## Stripe, axes and sign convention

I consider a long, coherently strained stripe of width $L$ and thickness $h$. It is bonded to a compliant layer of thickness $t$ and shear modulus $G$, which is bonded to a rigid base. The $x$ axis runs across the stripe with $x=0$ at mid-width, $y$ runs along its length, and $z$ points upward from the bonded interface. The stripe fills $0<z<h$ and the compliant layer fills $-t<z<0$. Tensile stress and tensile strain are positive.

Before release, the stripe has the same elastic strain $e_0$ along $x$ and $y$, and the compliant layer is free of stress. Release makes the side faces at $x=\pm L/2$ free of traction. I want the stress $\sigma(x)$ across the width once the stripe has reached mechanical equilibrium.

My premises are:

1. The stripe is isotropic and linearly elastic, with Young's modulus $E$ and Poisson ratio $\nu$. Strains are small.
2. The stripe stays flat. Its vertical normal stress is zero, and its horizontal displacement $u(x)$ from the state before release does not vary through its thickness. Bending and the stripe's own shear deformation are left out.
3. The stripe is long, and I treat a section far from its ends. Nothing there depends on $y$, and release produces no displacement along $y$.
4. In the compliant layer I drop the gradient of the in-plane normal stress and the vertical displacement. Both interfaces are perfectly bonded.
5. The compliant layer responds elastically, and inertia is left out.

## Stress in the stripe

With zero vertical stress, Hooke's law for the two in-plane directions reads

$$
e_{xx}=\frac{\sigma_{xx}-\nu\sigma_{yy}}{E},\qquad
e_{yy}=\frac{\sigma_{yy}-\nu\sigma_{xx}}{E}.
$$

I add $\nu$ times the second equation to the first. The terms in $\sigma_{yy}$ cancel, which leaves

$$
e_{xx}+\nu e_{yy}=\frac{1-\nu^2}{E}\,\sigma_{xx}.
$$

With the plane-strain modulus

$$
C'=\frac{E}{1-\nu^2},
$$

this becomes $\sigma_{xx}=C'(e_{xx}+\nu e_{yy})$. Exchanging the two directions gives $\sigma_{yy}=C'(e_{yy}+\nu e_{xx})$.

Release changes the strain across the width by $du/dx$. By premise 3 it leaves the strain along the length unchanged. Therefore

$$
e_{xx}=e_0+\frac{du}{dx},\qquad e_{yy}=e_0.
$$

I insert these strains and write $\sigma$ for $\sigma_{xx}$:

$$
\sigma=s_0+C'\frac{du}{dx},\qquad
s_0=C'(1+\nu)e_0=\frac{E e_0}{1-\nu}. \tag{1}
$$

Two moduli appear here. The starting stress $s_0$ comes from an equal strain in two directions and contains the biaxial modulus $E/(1-\nu)$. The change on release comes from strain in one direction and contains $C'$.

The stress along the length follows from the same strains:

$$
\sigma_{yy}=s_0+\nu C'\frac{du}{dx}=s_0+\nu(\sigma-s_0). \tag{2}
$$

## Shear in the compliant layer

Let $u_g(x,z)$ be the horizontal displacement in the compliant layer. With the vertical displacement dropped, its shear stress is $\tau=G\,\partial u_g/\partial z$. Horizontal equilibrium, with the gradient of the normal stress dropped, reduces to $\partial\tau/\partial z=0$. Hence $\partial u_g/\partial z$ does not depend on $z$, and $u_g$ is linear in $z$.

Bonding fixes the two ends of this line: $u_g=0$ at $z=-t$ and $u_g=u$ at $z=0$. So

$$
u_g(x,z)=u(x)\left(1+\frac{z}{t}\right),\qquad
\tau(x)=\frac{G}{t}\,u(x). \tag{3}
$$

## Force balance on the stripe

Horizontal equilibrium inside the stripe is

$$
\frac{\partial\sigma_{xx}}{\partial x}+\frac{\partial\sigma_{xz}}{\partial z}=0.
$$

I integrate from $z=0$ to $z=h$. The normal stress does not vary through the thickness, so the first term gives $h\,d\sigma/dx$. The second gives $\sigma_{xz}(h)-\sigma_{xz}(0)$. The top face is free, so $\sigma_{xz}(h)=0$. At the bonded face the shear stress is continuous, so $\sigma_{xz}(0)=\tau$. The result is

$$
h\frac{d\sigma}{dx}=\tau. \tag{4}
$$

The sign can be checked from the traction. The outward normal of the stripe's lower face points along $-z$, so the layer pulls on the stripe with horizontal traction $-\tau=-Gu/t$. This traction opposes the displacement, as an elastic restoring force must.

## Equation for the displacement

Equation (1) gives $d\sigma/dx=C'\,d^2u/dx^2$, because $s_0$ is uniform. With (3) and (4),

$$
C'h\frac{d^2u}{dx^2}=\frac{G}{t}u.
$$

Dividing by $C'h$ gives

$$
\frac{d^2u}{dx^2}=\frac{u}{q^2},\qquad
q=\sqrt{\frac{C'ht}{G}}. \tag{5}
$$

The ratio $C'/G$ has no dimension and $ht$ is a length squared, so $q$ is a length.

The functions $\sinh(x/q)$ and $\cosh(x/q)$ are two independent solutions of this linear second-order equation. Its general solution is therefore

$$
u(x)=A\sinh\frac{x}{q}+B\cosh\frac{x}{q}.
$$

The free side faces require $\sigma(\pm L/2)=0$. By (1), $du/dx=-s_0/C'$ at both edges:

$$
\frac{A}{q}\cosh\frac{L}{2q}\pm\frac{B}{q}\sinh\frac{L}{2q}=-\frac{s_0}{C'}.
$$

Subtracting the two conditions gives $B\sinh(L/2q)=0$. Since $L>0$, this means $B=0$. Either condition then fixes $A$:

$$
A=-\frac{s_0q}{C'\cosh(L/2q)}.
$$

The displacement is

$$
u(x)=-\frac{s_0q}{C'}\,\frac{\sinh(x/q)}{\cosh(L/2q)}. \tag{6}
$$

For a compressed stripe, $s_0<0$, and $u$ has the sign of $x$. Both halves move outward.

## Stress profile

I differentiate (6) and insert the derivative into (1):

$$
\boxed{\;\sigma(x)=s_0\left[1-\frac{\cosh(x/q)}{\cosh(L/2q)}\right],\qquad
q=\sqrt{\frac{C'ht}{G}}\;} \tag{7}
$$

The shear stress at the bonded face follows from (4):

$$
\tau(x)=-\frac{s_0h}{q}\,\frac{\sinh(x/q)}{\cosh(L/2q)}. \tag{8}
$$

Because $\cosh(x/q)$ grows with $|x|$, the magnitude of $\sigma$ is largest at mid-width and falls to zero at the edges. The magnitude of $\tau$ is zero at mid-width and largest at the edges, where it equals $(|s_0|h/q)\tanh(L/2q)$.

At an edge, (2) gives $\sigma_{yy}=(1-\nu)s_0$. The free side face removes the stress across the width but leaves this stress along the length.

## Mean stress and limiting widths

The average of (7) over the width is

$$
\bar\sigma=\frac1L\int_{-L/2}^{L/2}\sigma\,dx
=s_0\left[1-\frac{2q}{L}\tanh\frac{L}{2q}\right]. \tag{9}
$$

For a wide stripe I measure the distance $d=L/2-x$ inward from the right edge. Writing the hyperbolic cosines as exponentials gives

$$
\frac{\cosh[(L/2-d)/q]}{\cosh(L/2q)}
=\frac{e^{-d/q}+e^{-(L-d)/q}}{1+e^{-L/q}}.
$$

At fixed $d$ and $q$, letting $L\to\infty$ leaves $e^{-d/q}$. The edge profile becomes

$$
\sigma\to s_0\left(1-e^{-d/q}\right).
$$

Thus $q$ is the decay length of the relaxation from an edge.

For a narrow stripe, both $x/q$ and $L/2q$ are small. Expansion to second order in $1/q$ gives

$$
\sigma\approx s_0\,\frac{L^2/4-x^2}{2q^2}.
$$

The profile is then a parabola, and its height at mid-width is $s_0L^2/(8q^2)$.

The width at which the centre keeps half of $s_0$ follows from $1-1/\cosh(L/2q)=1/2$, so

$$
L_{1/2}=2q\,\operatorname{arcosh}2. \tag{10}
$$

## Energy check

I now recover the same solution from the elastic energy. At fixed strain along $y$, the work per unit volume stored in the stripe as $du/dx$ grows from zero is the integral of (1), namely $s_0u'+C'u'^2/2$, where a prime on $u$ denotes $d/dx$. The compliant layer stores $G(u/t)^2/2$ per unit volume, or $Gu^2/(2t)$ per unit area. The energy change per unit length of stripe is

$$
W[u]=\int_{-L/2}^{L/2}\left[h\left(s_0u'+\frac{C'}2u'^2\right)+\frac{G}{2t}u^2\right]dx.
$$

For a small variation $v(x)$, integration by parts gives the first-order change

$$
\delta W=\Big[h(s_0+C'u')v\Big]_{-L/2}^{L/2}
-\int_{-L/2}^{L/2}\left(C'hu''-\frac{G}{t}u\right)v\,dx.
$$

For this to vanish for every $v$, the integrand must vanish, which is (5), and the stress must vanish at both edges. The second-order change is

$$
\int_{-L/2}^{L/2}\left(\frac{C'h}{2}v'^2+\frac{G}{2t}v^2\right)dx,
$$

which is positive for every nonzero $v$. Solution (6) is therefore the energy minimum.

Setting $v=u$ in $\delta W=0$ shows that the part of $W$ linear in $u$ equals minus twice the quadratic part. At the minimum, $W$ is therefore half of its linear part:

$$
W_{\min}=\frac{hs_0}{2}\left[u(L/2)-u(-L/2)\right]
=-\frac{hs_0^2q}{C'}\tanh\frac{L}{2q}. \tag{11}
$$

The negative sign means that release lowers the elastic energy.

## Elastic response of softened glass at short times

For the softened glass I take a Maxwell layer with viscosity $\eta$. Let $\theta$ be the time since release. Starting from zero stress and strain just before release, its shear strain is

$$
\gamma(\theta)=\frac{\tau(\theta)}{G}+\frac1\eta\int_0^\theta\tau(\theta')\,d\theta'.
$$

If $|\tau|$ does not exceed $\tau_m$ during this interval, the viscous term is at most $\tau_m\theta/\eta$ in magnitude. This bound goes to zero as $\theta\to0$, which leaves the elastic law in (3). Divided by the elastic strain $\tau_m/G$, the bound is $G\theta/\eta$. The elastic response assumed in premise 5 is thus the short-time limit $G\theta/\eta\ll1$ of the Maxwell layer. Leaving out inertia is a separate assumption.

## Illustration: Si$_{0.8}$Ge$_{0.2}$ stripe on softened borophosphosilicate glass

I take a model stripe with $h$ = 50 nm and $L$ = 2 µm on a glass layer with $t$ = 100 nm. For the stripe I assume $E$ = 140 GPa, $\nu$ = 0.25 and a compressive starting strain $e_0$ = −0.008. For the softened glass I assume $G$ = 5 GPa and $\eta$ = 10¹⁰ Pa s. The results belong to this model.

At $\theta$ = 10 ms after release, $G\theta/\eta$ = 0.00500. I therefore use the elastic profile.

The plane-strain modulus is $C'$ = 149 GPa, and the starting stress is $s_0$ = −1.49 GPa. Equation (5) gives

$q$ = 386 nm, and hence $L/2q$ = 2.59.

Equations (6) to (8) give these values on the right half of the stripe:

| $x/(L/2)$ | $\sigma$ (GPa) | $u$ (nm) | $\tau$ (GPa) |
|---|---|---|---|
| 0 | −1.27 | 0 | 0 |
| 1/4 | −1.22 | 0.400 | 0.0200 |
| 1/2 | −1.06 | 0.974 | 0.0487 |
| 3/4 | −0.700 | 1.97 | 0.0985 |
| 1 | 0 | 3.82 | 0.191 |

The centre keeps a fraction 0.850 of the starting stress, while the average over the width keeps 0.618. At the edge the shear strain in the glass is 0.0382, and the stress along the stripe is still −1.12 GPa. The energy released per unit length is 2.85 × 10⁻⁷ J/m.

By (10), a stripe of width 1020 nm with the same layers would keep half of $s_0$ at its centre. The chosen stripe is wider than this, so its centre keeps more than half.

A wider stripe keeps more of its starting stress than a narrower one at the same relative position $x/(L/2)$, as the profiles (7) show for $L$ = 1, 2 and 8 µm on the right half of the stripe. The layer thicknesses and elastic constants are those of the illustration, so $q$ stays at 386 nm. The widest stripe holds almost all of $s_0$ over its inner half and relaxes near the edge, while the narrowest keeps just under half at its centre.

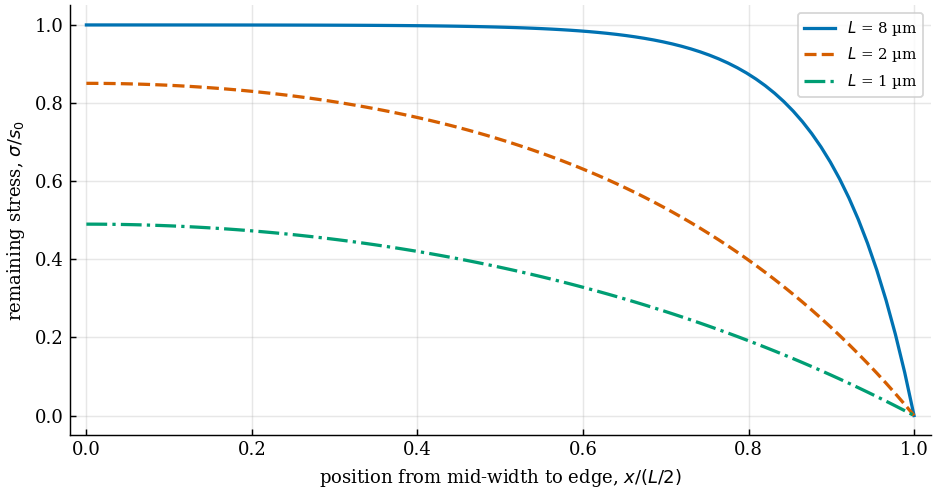

